# Stress response of $E_1$ and $E_1+\Delta_1$ in silicon

**Premises and conventions.** I count the uniaxial stress $X$ positive in tension and use tensor strains $e_{ij}$, linear in $X$. The transitions run from a valence orbital doublet to an orbital singlet conduction band at a point of the $\Lambda$ line, held fixed in coordinates that deform with the crystal. There are four $\Lambda$ axes: $[111]$, $[\bar111]$, $[1\bar11]$ and $[11\bar1]$. Coupling of the doublet to other bands, strain-dependent spin-orbit terms and electron-hole interaction are left out. Without stress the two transition energies are $E_1$ and $E_1+\Delta_1$.

## Problem 1. From stress to strain

*Find the strain combinations produced by stress along $[001]$ and $[111]$ in a cubic crystal.*

**Solution.** For $X\parallel[001]$ the diagonal strains obey $e_{xx}=e_{yy}$ and

$$X=C_{11}e_{zz}+2C_{12}e_{xx},\qquad 0=C_{12}e_{zz}+(C_{11}+C_{12})e_{xx}.$$

The first equation plus twice the second gives the trace. The first minus the second gives the tetragonal part:

$$e_{zz}+2e_{xx}=\frac{X}{C_{11}+2C_{12}}=(S_{11}+2S_{12})X,$$

$$e_{zz}-e_{xx}=\frac{X}{C_{11}-C_{12}}=(S_{11}-S_{12})X.$$

For $X\parallel[111]$ every component of the stress tensor is $X/3$. The three diagonal strains are then equal, and their sum is again $(S_{11}+2S_{12})X$. With $\sigma_{xy}=2C_{44}e_{xy}$ and $S_{44}=1/C_{44}$, the three shear strains are

$$e_{xy}=e_{yz}=e_{zx}=\varepsilon=\frac{S_{44}X}{6}.$$

## Problem 2. The mean gap of each axis

*Let the mean gap be the conduction energy minus the average energy of the valence doublet. How does it shift on each $\Lambda$ axis?*

**Solution.** I start with the $[111]$ axis. The mean gap is a single number, so its linear shift has to be unchanged by the threefold rotation and the mirrors that keep this axis. Two strain combinations have that property: the sum of the diagonal strains and the sum of the shears. I define their coefficients by

$$\delta E_{\rm mean}=\frac{D_1^1}{\sqrt3}(e_{xx}+e_{yy}+e_{zz})+\frac{D_1^5}{\sqrt3}(e_{xy}+e_{yz}+e_{zx}).$$

For an axis with signs $(s_x,s_y,s_z)$, a reflection of the coordinates replaces $e_{ij}$ by $s_is_je_{ij}$.

Under $[001]$ stress there is no shear, and all four axes shift by

$$\delta_H=\frac{D_1^1(S_{11}+2S_{12})X}{\sqrt3}.$$

Fourfold rotations about $z$ keep this strain and interchange the axes, so the axes stay equivalent in every other respect too.

Under $[111]$ stress the signed shear sum is $3\varepsilon$ for the axis along the stress. For $[\bar111]$ it is $-\varepsilon+\varepsilon-\varepsilon=-\varepsilon$, and the other two oblique axes give the same. With

$$\delta_S=\frac{D_1^5S_{44}X}{2\sqrt3}$$

the mean gap shifts by $\delta_H+\delta_S$ for the singlet axis and by $\delta_H-\delta_S/3$ for the triplet of oblique axes. The shear shifts add up to zero over the four axes.

## Problem 3. Spin-orbit splitting of the doublet

*Take the doublet as p-like, with the same spin-orbit constant as the valence top at $\Gamma$. Relate $\Delta_1$ to the splitting $\Delta_0$ at $\Gamma$.*

**Solution.** At $\Gamma$ I write $H_{so}=(\Delta_0/3)\,\mathbf L\cdot\boldsymbol\sigma$ with $L=1$ and $\mathbf L$ in units of $\hbar$. The operator $\mathbf L\cdot\boldsymbol\sigma$ equals $1$ for $J=3/2$ and $-2$ for $J=1/2$, so the splitting is $\Delta_0$ as required.

On the $[111]$ axis, with unit vector $\hat n$, the doublet consists of the orbitals transverse to the axis:

$$u=\frac{x-y}{\sqrt2},\qquad v=\frac{x+y-2z}{\sqrt6}.$$

The components of $\mathbf L$ perpendicular to $\hat n$ connect a transverse orbital to the longitudinal one, and they have no matrix element inside the doublet. What remains is $L_n=\tau_y$, where the Pauli matrices $\tau$ act on $(u,v)$. Hence

$$H_{so}=\frac{\Delta_0}{3}\tau_y\sigma_n,\qquad \Delta_1=\frac{2}{3}\Delta_0 .$$

The spin projection $\sigma_n=\pm1$ along the axis is conserved.

## Problem 4. Transition energies under $[001]$ stress

*Find the strain matrix of the doublet and the two transition energies.*

**Solution.** The average of the doublet is already contained in Problem 2, so I need the traceless part. Three symmetry steps fix it.

1. Time reversal combined with inversion keeps $\mathbf k$ and the strain. The spin-free matrix is therefore real in the basis $(u,v)$, which excludes $\tau_y$.
2. The mirror $x\leftrightarrow y$ keeps the $[001]$ strain, reverses $u$ and keeps $v$. This excludes $\tau_x$.
3. A strain with the full threefold symmetry of the axis cannot split the doublet. The coefficient of $\tau_z$ therefore contains differences of strain components.

For any strain that keeps the mirror $x\leftrightarrow y$, the traceless part is thus $\delta\,\tau_z$, and I define

$$\delta=\frac{D_3^3}{\sqrt6}(2e_{zz}-e_{xx}-e_{yy})+\frac{D_3^5}{\sqrt6}(2e_{xy}-e_{yz}-e_{zx}).$$

A positive $\delta$ raises the valence energy of $u$. Under $[001]$ stress the second term vanishes, and Problem 1 gives

$$\delta_J=\sqrt{\tfrac23}\,D_3^3(S_{11}-S_{12})X .$$

The doublet Hamiltonian, measured from its average, is

$$H=\frac{\Delta_1}{2}\tau_y\sigma_n+\delta_J\tau_z .$$

Since $\tau_y$ and $\tau_z$ anticommute, $H^2=\Delta_1^2/4+\delta_J^2$. The valence levels lie at $\pm W/2$ with

$$W=\sqrt{\Delta_1^2+4\delta_J^2}.$$

The unstressed mean gap is $E_1+\Delta_1/2$, and the upper valence level belongs to the lower transition. So

$$\boxed{E_\mp=E_1+\frac{\Delta_1}{2}+\delta_H\mp\frac12\sqrt{\Delta_1^2+4\delta_J^2}}$$

For $2|\delta_J|\ll\Delta_1$ the separation grows quadratically in stress. In the opposite limit

$$\frac W2=|\delta_J|+\frac{\Delta_1^2}{8|\delta_J|}+\dots,$$

so the lines move linearly in $|X|$ about their common centre. Spin-orbit coupling enters this half-separation at second order.

## Problem 5. Line strengths under $[001]$ stress

*How is the strength shared between the two lines for light polarised along and across the stress?*

**Solution.** By the symmetry of the axis, the momentum matrix elements to the conduction singlet are $P\hat u$ and $P\hat v$ with one constant $P$, which I keep at its unstressed value. The strength is the squared matrix element along the polarisation $\hat e$ divided by $P^2$, for one spin, averaged over the four axes.

The projector on the upper valence level is $\frac12(1+2H/W)$. With

$$p=\frac{2\delta_J}{W}$$

this level contains $u$ with weight $(1+p)/2$ and $v$ with weight $(1-p)/2$. The amplitudes of $u$ and $v$ differ in phase by a quarter turn, so cross terms cancel for linear polarisation.

For $\hat e\parallel[001]$ the squared projections on $\hat u$ and $\hat v$ are $0$ and $2/3$. For $\hat e\parallel[100]$ they are $1/2$ and $1/6$. The lower and upper lines therefore have

$$I_\parallel^{\mp}=\frac{1\mp p}{3},\qquad I_\perp^{\mp}=\frac13\pm\frac p6 .$$

The upper sign belongs to the lower line. In each polarisation the two strengths add up to $2/3$ at any stress.

For small stress $p\to2\delta_J/\Delta_1$, and the strengths change linearly:

$$I_\parallel^\mp\approx\frac13\left(1\mp\frac{2\delta_J}{\Delta_1}\right),\qquad I_\perp^\mp\approx\frac13\left(1\pm\frac{\delta_J}{\Delta_1}\right).$$

For $2|\delta_J|\gg\Delta_1$ they saturate, because $p\to\pm1$. One line then loses its parallel strength altogether.

## Problem 6. Levels and strengths under $[111]$ stress

*Find the transition energies of the singlet and triplet axes, and their strengths for light polarised along the stress.*

**Solution.** On the singlet axis the threefold symmetry survives, so $\delta=0$. Its lines lie at

$$E_1+\delta_H+\delta_S,\qquad E_1+\Delta_1+\delta_H+\delta_S .$$

On the oblique axis $[\bar111]$ I reflect $x$, which turns the axis into $[111]$ and the shears into $e_{yz}=\varepsilon$, $e_{xy}=e_{zx}=-\varepsilon$. The surviving mirror is $y\leftrightarrow z$, so in the formula for $\delta$ the component $e_{yz}$ takes the place of $e_{xy}$. The diagonal strains are equal and drop out:

$$\delta_J'=\frac{D_3^5}{\sqrt6}(2\varepsilon+\varepsilon+\varepsilon)=\frac{\sqrt6}{9}D_3^5S_{44}X .$$

The spin-orbit term is the same as before, and the triplet lines are

$$\boxed{E_\mp=E_1+\frac{\Delta_1}{2}+\delta_H-\frac{\delta_S}{3}\mp\frac12\sqrt{\Delta_1^2+4\delta_J'^2}}$$

The shift $-\delta_S/3$ is thus the shift of the triplet's centre. Its two lines also repel through $\delta_J'$.

For $\hat e\parallel[111]$ the singlet axis has no strength, since both its orbitals are transverse to $\hat e$. On an oblique axis $\hat e$ has a squared transverse part of $1-1/9=8/9$. It lies along the orbital that $\delta_J'$ lowers when positive. With $p'=2\delta_J'/\sqrt{\Delta_1^2+4\delta_J'^2}$ and three oblique axes out of four,

$$I_\parallel^\mp=\frac34\cdot\frac89\cdot\frac{1\mp p'}{2}=\frac{1\mp p'}{3}.$$

This is the form found for $[001]$ stress, with $p'$ in place of $p$.

## Problem 7. Silicon under strong compression

*Evaluate both stress directions for silicon at $X=$ −2 GPa.*

**Solution.** The compiled elastic constants (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The compiled splitting at $\Gamma$ is $\Delta_0=$ 0.044 eV at 300 K (Ioffe Institute NSM archive). The p-like model of Problem 3 turns it into $\Delta_1=$ 29.3 meV.

For the deformation potentials I assume $D_1^1=$ −8 eV, $D_1^5=$ 6 eV, $D_3^3=$ 4 eV and $D_3^5=$ 4 eV. The shifts below are therefore those of a silicon-like model.

The stress parameters become:

- $\delta_H=$ 31.5 meV
- $\delta_J=$ −64.2 meV
- $\delta_S=$ −43.6 meV
- $\delta_J'=$ −27.4 meV

For $[001]$ stress the ratio $2|\delta_J|/\Delta_1$ is 4.38, so strain dominates spin-orbit coupling. The two are equal at

$$|X_c|=\frac{\Delta_1(C_{11}-C_{12})}{2\sqrt{2/3}\,|D_3^3|},$$

which is 0.457 GPa in this model.

The plot below shows both line positions under $[001]$ compression, relative to the unstressed $E_1$, with $\Delta_1=$ 29.3 meV and the elastic constants and deformation potentials held at the values above. The straight lines replace the half-separation $W/2$ by its strain-dominated leading term $|\delta_J|$. They meet at zero stress, where the full lines stay $\Delta_1$ apart, and the full lines approach them as the compression grows beyond $|X_c|$.

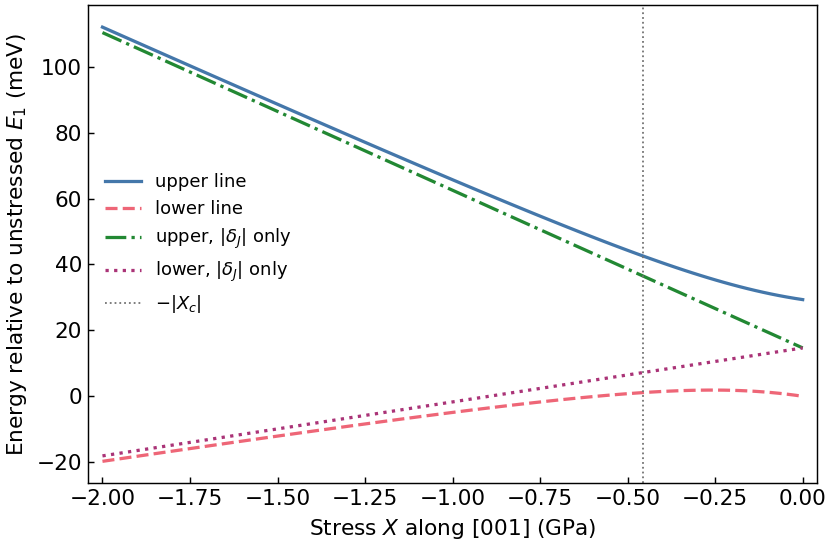

I list the line positions relative to the unstressed $E_1$, with strengths for light polarised along the stress:

| Stress and axes | Lower line (meV) | Upper line (meV) | Lower strength | Upper strength |
|---|---|---|---|---|
| $[001]$, all four | −19.7 | 112 | 0.658 | 0.00837 |
| $[111]$, singlet | −12.1 | 17.2 | 0 | 0 |
| $[111]$, triplet | 29.6 | 91.7 | 0.627 | 0.0395 |

The strain-dominated expansion can be checked on the first row. The half-separation $W/2$ is 65.9 meV. The leading term $|\delta_J|$ gives 64.2 meV, and adding $\Delta_1^2/(8|\delta_J|)$ brings it to 65.9 meV.

The linear strength law cannot be used here. It would assign 1.79 to the lower $[001]$ line and −1.13 to the upper one. The first value exceeds the total of $2/3$ and the second is negative. The saturating form keeps both between zero and $2/3$, and places a fraction 0.987 of the parallel strength in the lower line.

## Problem 8. Reading $\Delta_1$ and $D_3^3$ back from silicon lines

*Suppose the two lines under $[001]$ compression are separated by 71 meV at 1 GPa and by 132 meV at 2 GPa. These are invented readings. Extract $\Delta_1$ and $|D_3^3|$, and find which of them suffers more from an error in the first reading.*

**Solution.** Problem 4 makes $W^2$ a straight line in $X^2$:

$$W^2=\Delta_1^2+KX^2,\qquad K=\frac83\,(D_3^3)^2(S_{11}-S_{12})^2 .$$

Two readings $(X_a,W_a)$ and $(X_b,W_b)$ give

$$K=\frac{W_b^2-W_a^2}{X_b^2-X_a^2},\qquad \Delta_1^2=\frac{X_b^2W_a^2-X_a^2W_b^2}{X_b^2-X_a^2}.$$

With the compiled elastic constants I obtain $\Delta_1=$ 30.2 meV and $|D_3^3|=$ 4.00 eV. The sign of $D_3^3$ drops out of the separation. It follows from the strengths: for compression and $D_3^3>0$, $p$ is negative and the lower line is the stronger one in parallel polarisation.

For a small error $dW_a$ in the first reading,

$$\frac{d\Delta_1}{\Delta_1}=\frac{X_b^2\,W_a\,dW_a}{(X_b^2-X_a^2)\Delta_1^2},\qquad \frac{d|D_3^3|}{|D_3^3|}=-\frac{W_a\,dW_a}{W_b^2-W_a^2}.$$

An error of 1 meV changes $\Delta_1$ by 10.4 percent and $|D_3^3|$ by 0.573 percent in magnitude. For these readings the separation therefore fixes the deformation potential more tightly than the spin-orbit splitting.